\section*{Choosing a bias delay in a chlorine afterglow}

\textbf{Student.} I have a Cl$_2$ plasma above a silicon wafer. The source goes off, and some time later the bias comes on for a short pulse. During that pulse I want a chosen number of ions per chlorine atom. How can a delay set that number when both fluxes are falling?

\textbf{Lecturer.} Through the difference between their decay rates. Let us fix the quantities first. Source turn-off is $t=0$. The flux $\Gamma_i(t)$ is the number of positive ions that reach the wafer per unit area and time, all ion species counted together. The flux $\Gamma_n(t)$ is the same count for Cl atoms. Cl$_2$ molecules enter neither count. The flux ratio is
\begin{equation}
r(t)=\frac{\Gamma_i(t)}{\Gamma_n(t)},\qquad R_0=r(0),
\label{eq:def}
\end{equation}
and $R$ denotes the value you want.

\textbf{Student.} And what do you assume about the plasma?

\textbf{Lecturer.} Four premises, which hold from turn-off to the end of the bias pulse:
\begin{enumerate}
\item Nothing produces ions or Cl atoms. Each population $N_k$, with $k=i$ or $n$, loses a constant fraction $\nu_k$ of itself per unit time.
\item Each flux is proportional to its population, $\Gamma_k=\kappa_k N_k$, with constant $\kappa_k$.
\item The bias changes the energy of the arriving ions and leaves $N_k$, $\nu_k$ and $\kappa_k$ as they are.
\item The ions decay faster: $\nu_i>\nu_n>0$. Both fluxes are positive at turn-off.
\end{enumerate}

\subsection*{From the losses to the ratio}

\textbf{Student.} You have not said that the fluxes are exponential. Do you slip that in later?

\textbf{Lecturer.} It follows. The first premise says $dN_k/dt=-\nu_kN_k$. Multiply by the constant $\kappa_k$:
\begin{equation}
\frac{d\Gamma_k}{dt}=-\nu_k\Gamma_k .
\label{eq:ode}
\end{equation}
Divide by $\Gamma_k$ and integrate from $0$ to $t$. The left side gives $\ln[\Gamma_k(t)/\Gamma_k(0)]$ and the right side gives $-\nu_kt$, so
\begin{equation}
\Gamma_k(t)=\Gamma_k(0)\,e^{-\nu_kt}.
\label{eq:flux}
\end{equation}
Now divide the ion flux by the Cl flux:
\begin{equation}
r(t)=R_0\,e^{-(\nu_i-\nu_n)t}.
\label{eq:ratio}
\end{equation}

\textbf{Student.} Why a difference of rates? Both species are being lost, so I would have added them.

\textbf{Lecturer.} The sum governs the product $\Gamma_i\Gamma_n$. In a quotient the decay of the denominator works against the decay of the numerator. If both rates were equal, each flux would shrink by the same factor and the ratio would stay at $R_0$. Equation (\ref{eq:ratio}) gives that for $\nu_i=\nu_n$, and a sum would not.

\textbf{Student.} Fine. Then I set $r(t)=R$ and solve.

\textbf{Lecturer.} Yes. Take the logarithm of $R/R_0=e^{-(\nu_i-\nu_n)t}$ and divide by $-(\nu_i-\nu_n)$, which is nonzero by the fourth premise. Call the solution $t_d$:
\begin{equation}
t_d=\frac{\ln(R_0/R)}{\nu_i-\nu_n}.
\label{eq:delay}
\end{equation}

\textbf{Student.} Could a second delay give the same ratio?

\textbf{Lecturer.} No. The exponent in (\ref{eq:ratio}) decreases steadily, so $r$ falls strictly from $R_0$ towards zero. Each value with $0<R\le R_0$ is reached once.

\textbf{Student.} And if I want more ions per Cl atom than I had at turn-off?

\textbf{Lecturer.} Then $R>R_0$, the logarithm is negative, and (\ref{eq:delay}) returns a negative time. Under the four premises this afterglow does not contain that ratio. A delay can lower the ratio and cannot raise it.

\subsection*{Two objections to the rates}

\textbf{Student.} The constant $\kappa_i$ contains the speed at which ions leave the plasma. Suppose that speed drifts after turn-off.

\textbf{Lecturer.} Then the second premise fails for the ions, and we step back to a weaker one. Define a momentary rate for each flux by $\nu_k(t)=-d\ln\Gamma_k/dt$. Subtract the two definitions and integrate:
\begin{equation}
\ln\frac{R_0}{r(t)}=\int_0^t\left[\nu_i(s)-\nu_n(s)\right]ds .
\label{eq:general}
\end{equation}
If $\nu_i(t)>\nu_n(t)$ throughout, the delay is the time, if there is one, at which this integral equals $\ln(R_0/R)$. With constant rates the integral is $(\nu_i-\nu_n)t$, and (\ref{eq:delay}) returns. From here on the rates are constant again.

\textbf{Student.} My Cl atoms live much longer than my ions. Why not drop $\nu_n$ altogether?

\textbf{Lecturer.} Let us compute what that costs. Without $\nu_n$ you would choose $t'=\ln(R_0/R)/\nu_i$, which is shorter than $t_d$. Insert it in (\ref{eq:ratio}):
\begin{equation}
r(t')=R_0\,e^{-\ln(R_0/R)}\,e^{(\nu_n/\nu_i)\ln(R_0/R)}
=R\left(\frac{R_0}{R}\right)^{\nu_n/\nu_i}.
\label{eq:drop}
\end{equation}
For $R<R_0$ the last factor exceeds one, so you get too many ions per Cl atom. The relative error grows with the reduction $R_0/R$ that you ask for.

\textbf{Student.} Waiting also costs me ions, doesn't it?

\textbf{Lecturer.} It does, and the cost follows from (\ref{eq:flux}) at $t=t_d$:
\begin{equation}
\frac{\Gamma_i(t_d)}{\Gamma_i(0)}=\left(\frac{R}{R_0}\right)^{\nu_i/(\nu_i-\nu_n)} .
\label{eq:cost}
\end{equation}
The exponent is larger than one. For $R<R_0$ the ion flux therefore falls by a larger factor than the ratio does.

\subsection*{What a short pulse means}

\textbf{Student.} Here is my main complaint. Equation (\ref{eq:delay}) describes an instant, but my bias is on for a time $w$. Which ratio does the pulse see?

\textbf{Lecturer.} Count the arrivals. For a pulse that starts at $t$ and ends at $t+w$, define the pulse ratio as ions arriving divided by Cl atoms arriving:
\begin{equation}
\bar r(t,w)=\frac{\int_t^{t+w}\Gamma_i(s)\,ds}{\int_t^{t+w}\Gamma_n(s)\,ds}
=\frac{\int_t^{t+w}r(s)\,\Gamma_n(s)\,ds}{\int_t^{t+w}\Gamma_n(s)\,ds}.
\label{eq:mean}
\end{equation}
The second form uses $\Gamma_i=r\,\Gamma_n$. It shows a mean of $r$ with the positive weight $\Gamma_n$. Since $r$ decreases, the mean lies between the end values:
\begin{equation}
r(t)\,e^{-(\nu_i-\nu_n)w}<\bar r(t,w)<r(t).
\label{eq:bounds}
\end{equation}
As $w\to0$ both bounds meet at $r(t)$. So the pulse is short when $(\nu_i-\nu_n)w\ll1$, and then (\ref{eq:delay}) gives the delay.

\textbf{Student.} And if I don't want to rely on a limit?

\textbf{Lecturer.} Then do the integrals. For either species,
\begin{equation}
\int_t^{t+w}e^{-\nu_ks}\,ds=w\,e^{-\nu_kt}\,\phi(\nu_kw),\qquad
\phi(x)=\frac{1-e^{-x}}{x}.
\label{eq:phi}
\end{equation}
The factor $w$ cancels in the quotient, which leaves
\begin{equation}
\bar r(t,w)=R_0\,e^{-(\nu_i-\nu_n)t}\,g(w),\qquad
g(w)=\frac{\phi(\nu_iw)}{\phi(\nu_nw)} .
\label{eq:g}
\end{equation}
Set $\bar r=R$, solve for the start time as before, and call it $t_w$:
\begin{equation}
t_w=t_d+\frac{\ln g(w)}{\nu_i-\nu_n}.
\label{eq:tw}
\end{equation}
By (\ref{eq:bounds}), $g$ lies between $e^{-(\nu_i-\nu_n)w}$ and $1$. Hence $t_d-w<t_w<t_d$: the pulse has to start before $t_d$ and end after it. A start at or after turn-off requires $R\le R_0\,g(w)$.

\textbf{Student.} So should I centre the pulse on $t_d$?

\textbf{Lecturer.} To first order in $w$, yes. Expand $\phi(x)=1-x/2+x^2/6+O(x^3)$ and take the logarithm. The quadratic coefficient is $1/6-1/8=1/24$, so
\begin{equation}
\ln\phi(x)=-\frac{x}{2}+\frac{x^2}{24}+O(x^3).
\label{eq:lnphi}
\end{equation}
Subtract the expression at $x=\nu_nw$ from that at $x=\nu_iw$. Then divide by $\nu_i-\nu_n$, using $\nu_i^2-\nu_n^2=(\nu_i-\nu_n)(\nu_i+\nu_n)$:
\begin{equation}
t_w=t_d-\frac{w}{2}+\frac{(\nu_i+\nu_n)w^2}{24}+O(w^3).
\label{eq:centre}
\end{equation}
The term $-w/2$ centres the pulse on $t_d$. The next term moves it slightly later for small $w$.

\textbf{Student.} One more objection. Chlorine also arrives while I am waiting, and some of it may sit on the silicon when the bias comes on. Your ratio ignores it.

\textbf{Lecturer.} It does, by definition: $\bar r$ counts arrivals during the pulse. If you want the ions of the pulse per Cl atom that has arrived since turn-off, you need a different ratio, $D$. Its numerator is that of (\ref{eq:mean}), and its Cl integral starts at zero. With the pulse placed at $t_w$, the numerator is $R$ times the Cl arrivals in the pulse, so
\begin{equation}
D=R\,\frac{e^{-\nu_nt_w}-e^{-\nu_n(t_w+w)}}{1-e^{-\nu_n(t_w+w)}} .
\label{eq:dose}
\end{equation}
For $t_w>0$ the fraction is less than one, so $D<R$. Neither ratio says how many of the arriving atoms stick. That would take a surface model, which our premises do not contain.

\subsection*{Numbers for the chlorine afterglow}

\textbf{Student.} Now my case. The ion decay time is 50 microseconds and the Cl lifetime is 2 ms. Are these half-lives?

\textbf{Lecturer.} We take them as $1/e$ times of the two fluxes, $\tau_k=1/\nu_k$. Then
\begin{equation}
\nu_i=20\ \mathrm{ms}^{-1},\qquad
\nu_n=0.500\ \mathrm{ms}^{-1},\qquad
\nu_i-\nu_n=19.5\ \mathrm{ms}^{-1}.
\end{equation}
We also need the ratio at turn-off. I assume $R_0=0.1$ for this model, so the delays below belong to the model. What do you want during the pulse?

\textbf{Student.} A ratio $R=0.01$, with a bias pulse of $w=10\ \mu\mathrm{s}$. The source stays off for $500\ \mu\mathrm{s}$.

\textbf{Lecturer.} Equation (\ref{eq:delay}) gives the short-pulse delay:
\begin{equation}
t_d=\frac{\ln(0.1/0.01)}{19.5\ \mathrm{ms}^{-1}}
=118.08\ \mu\mathrm{s}.
\end{equation}

\textbf{Student.} And had I dropped the Cl decay?

\textbf{Lecturer.} You would have chosen $t'=115.13\ \mu\mathrm{s}$. By (\ref{eq:drop}) the ratio at that instant is 0.01059 instead of 0.01.

\textbf{Student.} My pulse has a width, though.

\textbf{Lecturer.} So use (\ref{eq:tw}). The width factor is $g=0.9086$, and the bias should start at
\begin{equation}
t_w=113.17\ \mu\mathrm{s}.
\end{equation}
Centring the pulse on $t_d$ would give $113.08\ \mu\mathrm{s}$, and the quadratic term in (\ref{eq:centre}) adds $0.09\ \mu\mathrm{s}$. During the pulse the momentary ratio falls from 0.0110 to 0.00906, and its weighted mean is the requested 0.01. The pulse ends at $123.17\ \mu\mathrm{s}$, while the source is still off.

How well does centring the pulse on $t_d$ work when the pulse is longer? The plot shows the exact start $t_w$ and the centred start $t_d-w/2$ against the pulse width $w$, with $R_0=0.1$, $R=0.01$ and decay times of 50 $\mu$s for the ions and 2 ms for Cl held fixed. Both starts approach $t_d$ for short pulses, but as $w$ grows the centred start comes increasingly too early.

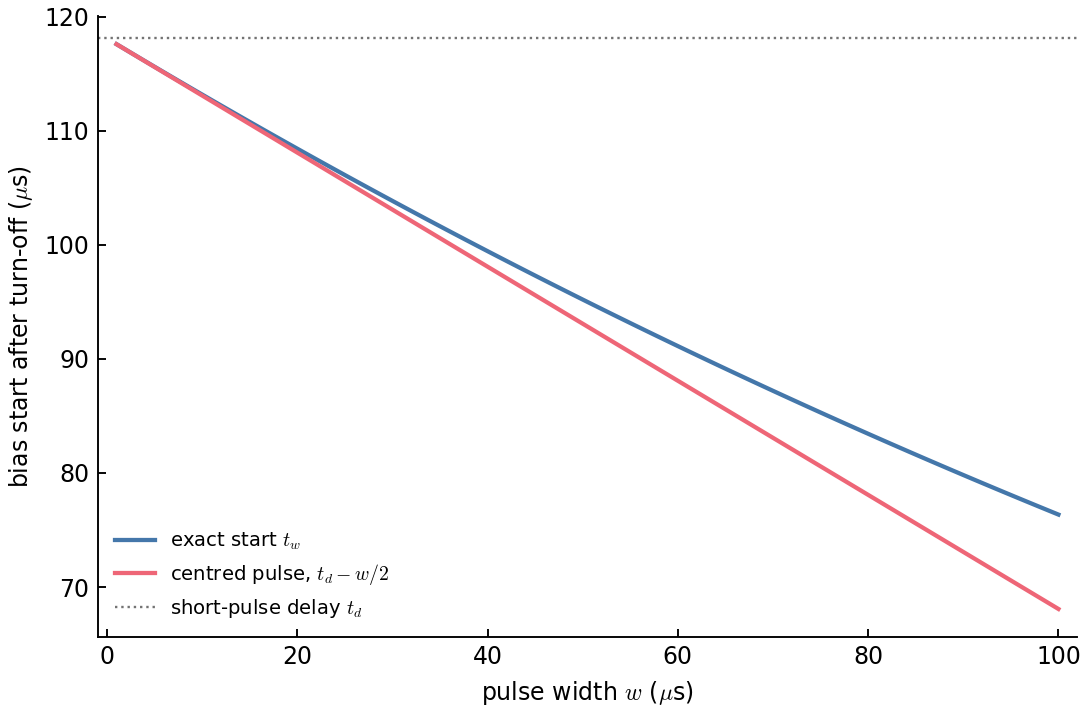

\textbf{Student.} What have I paid in ions?

\textbf{Lecturer.} At $t_d$ the ion flux is 0.0943 of its turn-off value, while the Cl flux is still 0.943 of its own. The ions of the pulse per Cl atom arrived since turn-off come to $D=0.00079$, from (\ref{eq:dose}). For the pulse itself, the setting to enter is a bias start $113.17\ \mu\mathrm{s}$ after source turn-off, which gives 0.01 ions per arriving Cl atom.